The curves follow the mean position of an electron in a graded semiconductor quantum well as a field of 10 kV/cm is applied. The model responds at a single frequency, that of the transition between the two lowest levels, and has no damping. Before comparing the curves, find the dotted line: it marks where the electron would rest in the full field.

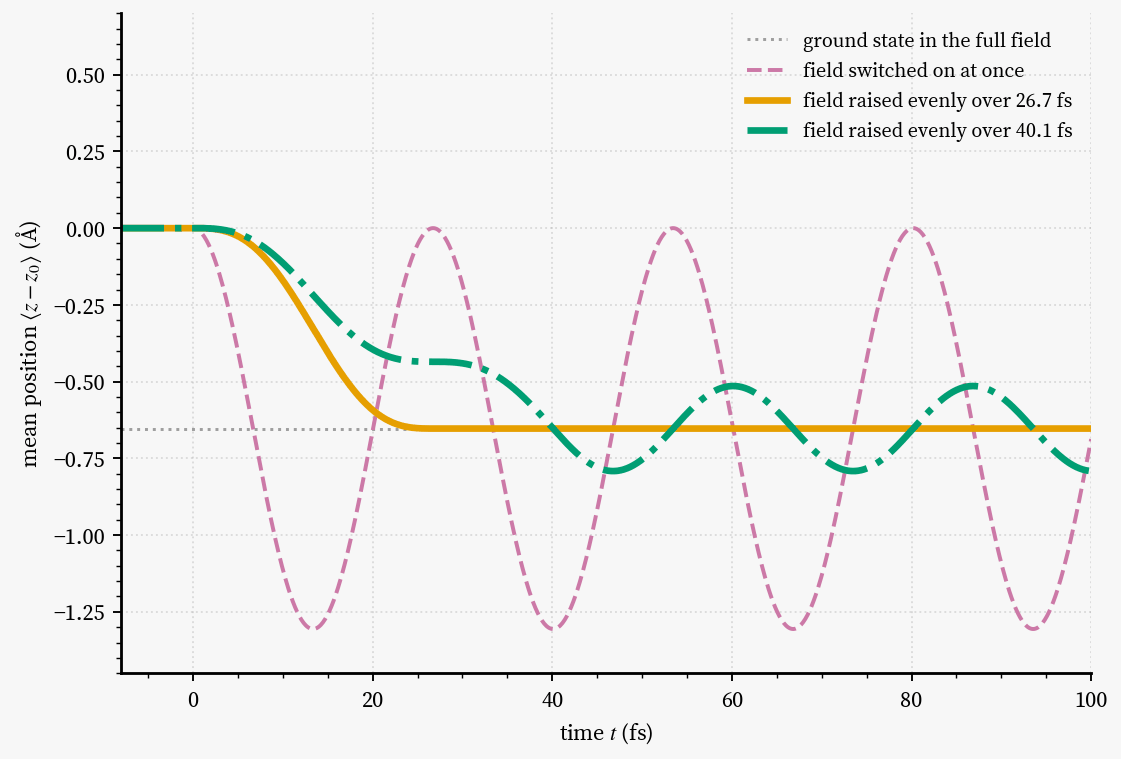

**Get the clock from the pink curve.** Its first two minima, near 13.4 and 40.1 fs, give a period $T \approx 26.7$ fs. With Planck's constant $h = 4.136$ eV fs, the level spacing is $h/T \approx 0.155$ eV.

**Judge each ramp only after it ends.** Orange then lies on the dotted line. Teal, though raised more slowly, still swings between about −0.51 and −0.79 Å, an amplitude of 0.14 Å.

**Count periods.** A ramp is a series of small steps, each starting its own oscillation. Over one full period these cancel; over $1.5\,T$, the last half period is left uncancelled. So slower isn't always gentler.

**Don't trust a plateau.** Near 27 fs teal looks settled, but the field is only two-thirds up, and so is the shift: $\tfrac{2}{3}\times(-0.65) \approx -0.43$ Å. Stopping the ramp there would have left the electron at rest.

In a real well, damping and further transitions would blur this exact cancellation.

Timing: the calculation behind this took under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
